Lecturer: Here is the problem. Model Mn₃Sn in its room-temperature inverse-triangular phase by three kagome sublattices, n = 0, 1, 2, with indices counted modulo 3. Each carries classical moments of fixed size μ, confined to the kagome plane at an angle φₙ measured anticlockwise from the x axis. Each sublattice is uniform across the sample and has its easy axis at αₙ = 2πn/3. The energy per cell of three Mn moments is

E = Σₙ [J cos(φₙ₊₁ − φₙ) + D sin(φₙ₊₁ − φₙ) − K cos²(φₙ − αₙ)].  (1)

Here J is the antiferromagnetic exchange, D the Dzyaloshinskii–Moriya coupling and K the local anisotropy. All three are positive, and K ≪ J.

Take the assumed values J = 100 meV, D = 10 meV, K = 1 meV, μ = 3 μ_B, with μ_B the Bohr magneton, and a cell volume v = 0.06 nm³. They stand for effective parameters at T = 300 K, so the results belong to the model. A memory bit is a disk of diameter d = 40 nm and thickness t = 20 nm.

(a) Show that the anisotropy gives no preferred in-plane orientation to first order in K.
(b) Find the canting and the net moment.
(c) Find the leading barrier to rotation in the plane.
(d) Find the bit's barrier in units of k_BT, and the diameter at which it reaches 60 at the same thickness.

Student: I object already. The easy axes are 2π/3 apart, which is the angle that the exchange wants. Why not put every moment on its own axis?

Lecturer: That is the direct triangle, φₙ = αₙ, with energy −(3/2)·J + (3√3/2)·D − 3·K. The inverse triangle winds the other way. Write it as

φₙ = φ − αₙ + δₙ,  with Σₙ δₙ = 0.

The constraint defines the overall orientation φ, and the δₙ are the canting angles. We will need one identity repeatedly: Σₙ exp(ikαₙ) is 3 when the integer k is a multiple of 3, and zero otherwise.

Since 4αₙ equals αₙ modulo 2π, the anisotropy energy is

−(3/2)·K − (K/2) Σₙ cos(ψₙ + 2δₙ),  where ψₙ = 2φ − αₙ.

For a rigid triangle, δₙ = 0, the identity makes the sum vanish. The anisotropy contributes −(3/2)·K whatever φ is, which answers (a). The total energy is then −(3/2)·J − (3√3/2)·D − (3/2)·K. It lies below that of the direct triangle by 3√3·D − (3/2)·K = 50.5 meV per cell. So D > K/(2√3) is enough to favour the inverse state, and our data satisfy this.

Student: But three equal moments 2π/3 apart add to zero. You have neither a moment nor a barrier.

Lecturer: The anisotropy energies cancel in the sum, but the torques on the individual moments remain. Let the triangle deform. With xₙ = δₙ₊₁ − δₙ, the angle across a bond is −2π/3 + xₙ, and the bond energy is

−(A/2) cos xₙ + (B/2) sin xₙ,  where A = J + √3·D and B = √3·J − D.

The term linear in xₙ drops out because Σₙ xₙ = 0, and the constraint gives Σₙ xₙ² = 3 Σₙ δₙ². Count δₙ as of order K/A and expand through third order:

E = −(3/2)·A − (3/2)·K + E₂ + E₃,

E₂ = Σₙ [(3/4)·A δₙ² + K δₙ sin ψₙ],

E₃ = Σₙ [K δₙ² cos ψₙ − (B/12) xₙ³].

Minimising E₂ at fixed φ gives

δₙ = −ε sin ψₙ,  with ε = (2/3)·K/A.  (2)

These angles sum to zero, as required.

Student: They sum to zero, so why should they produce a moment?

Lecturer: Because each moment is displaced perpendicular to itself, and the three displacements point in different directions. Write the net moment per cell as the complex number m whose real and imaginary parts are its x and y components. To first order in ε,

m = μ Σₙ exp(iφₙ) = −iεμ Σₙ exp[i(φ − αₙ)] sin(2φ − αₙ).

Split the sine into exponentials:

m = −(εμ/2) Σₙ [exp(3iφ − 2iαₙ) − exp(−iφ)].

The first term sums to zero, leaving

m = μ (K/A) exp(−iφ).  (3)

The moment is of relative order K/J. It points along −φ, so it turns clockwise when the triangle turns anticlockwise.

For (b), A = 117 meV, and the canting amplitude is ε = 0.00568 rad, or 0.326°. The moment is

|m| = 3 μ_B × (1 meV)/(117 meV) = 0.0256 μ_B per cell,

and the magnetisation is |m|/v = 3950 A/m.

Student: Then the barrier must be of order K²/J, a torque of order K times an angle of order K/J.

Lecturer: Insert (2) into E₂. Since Σₙ sin²ψₙ = 3/2,

E₂ = −[K²/(3·A)] Σₙ sin²ψₙ = −K²/(2·A).

Canting does lower the energy, by 0.00426 meV per cell, but by the same amount at every φ. A harmonic of ψₙ survives the sum when its order is a multiple of 3. The lowest that depends on φ is cos 3ψₙ = cos 6φ, and it takes three factors of sin ψₙ or cos ψₙ to produce it.

Student: So we need third order. Surely that requires δₙ to second order, and you have it to first.

Lecturer: A second-order correction to δₙ enters the third-order energy multiplied by the gradient of E₂, and that gradient vanishes at (2). We can therefore insert (2) directly into E₃.

For the anisotropy term, use sin²ψ cos ψ = (cos ψ − cos 3ψ)/4:

K Σₙ δₙ² cos ψₙ = −(3/4) K ε² cos 6φ = −[K³/(3·A²)] cos 6φ.

For the bond term, (2) gives xₙ = √3 ε cos(ψₙ − π/3). With cos³y = (3 cos y + cos 3y)/4, we get Σₙ xₙ³ = −(9√3/4) ε³ cos 6φ, and so

−(B/12) Σₙ xₙ³ = [√3·B K³/(18·A³)] cos 6φ.

Adding the two, with 6·A − √3·B = 3·J + 7√3·D,

E₃ = −(U/2) cos 6φ,  U = K³ (3·J + 7√3·D)/[9 (J + √3·D)³].  (4)

There are six minima, at multiples of π/3, separated by barriers of height U per cell. For D ≪ J, (4) becomes U = K³/(3·J²).

Student: Could I have kept the exchange harmonic and saved that work?

Lecturer: No. For D ≪ J the cubic bond term cancels half of the anisotropy term, so you would get twice the barrier. With our data, the answer to (c) is

U = (1 meV)³ × (421 meV)/[9 × (117 meV)³] = 2.90 × 10⁻⁵ meV per cell,

or U/v = 77.4 J/m³.

Student: That is a tiny remainder of large terms. I would like a check without the expansion.

Lecturer: Take the minimum at φ = 0 and the maximum at φ = π/2. At both, mirror symmetry gives δ₀ = 0 and δ₂ = −δ₁, so one variable is left. Minimising (1) numerically over it in each case gives an energy difference of 2.8983 × 10⁻⁵ meV, against 2.8985 × 10⁻⁵ meV from (4). The moment at φ = 0 comes out as 0.02566 μ_B, against 0.02557 μ_B from (3).

Student: Then the bit. It has many cells, so the barrier may still add up.

Lecturer: Its volume is V = πd²t/4 = 2.51 × 10⁴ nm³, which holds N = V/v = 4.19 × 10⁵ cells. Under our premise of uniform sublattices they all rotate together, and the thermal stability factor is

Δ = NU/(k_BT) = (12.1 meV)/(25.9 meV) = 0.470.

The barrier between neighbouring states is smaller than k_BT. Had you used K as the barrier per cell, you would have found 1.62 × 10⁴. At fixed thickness Δ grows as d², so Δ = 60 requires

d = 40 nm × √(60/0.470) = 452 nm.

That completes (d), for uniform rotation in the plane.

Student: All of this rests on three identical values of K. What if one differs?

Lecturer: Replace K by K(1 + η) on sublattice 0, with 0 < η ≪ 1. To leading order in η and ε this adds −ηK cos²φ, a twofold term whose maximum and minimum differ by ηK. It matches the sixfold barrier at η = U/K = 2.90 × 10⁻⁵. The K³/J² law therefore describes the barrier when the three sublattices are equivalent to well within that fraction. For η well above it, the twofold term sets the barrier, which is then first order in K.

The energy of our 40 nm bit, measured from φ = 0 in units of k_BT at 300 K, is plotted against the orientation φ as the sum of the sixfold term (4) and this twofold term. For η = 0 you see six equal minima separated by barriers of Δ = 0.470, while at η = U/K four of them are raised and have become shallow. At η = 4U/K, a mismatch of only 1.16 × 10⁻⁴, just the two minima at φ = 0 and π survive.

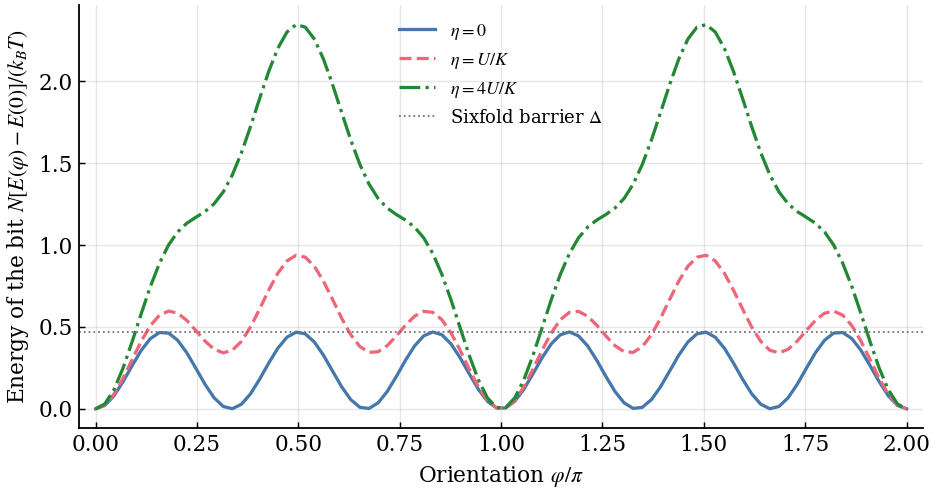

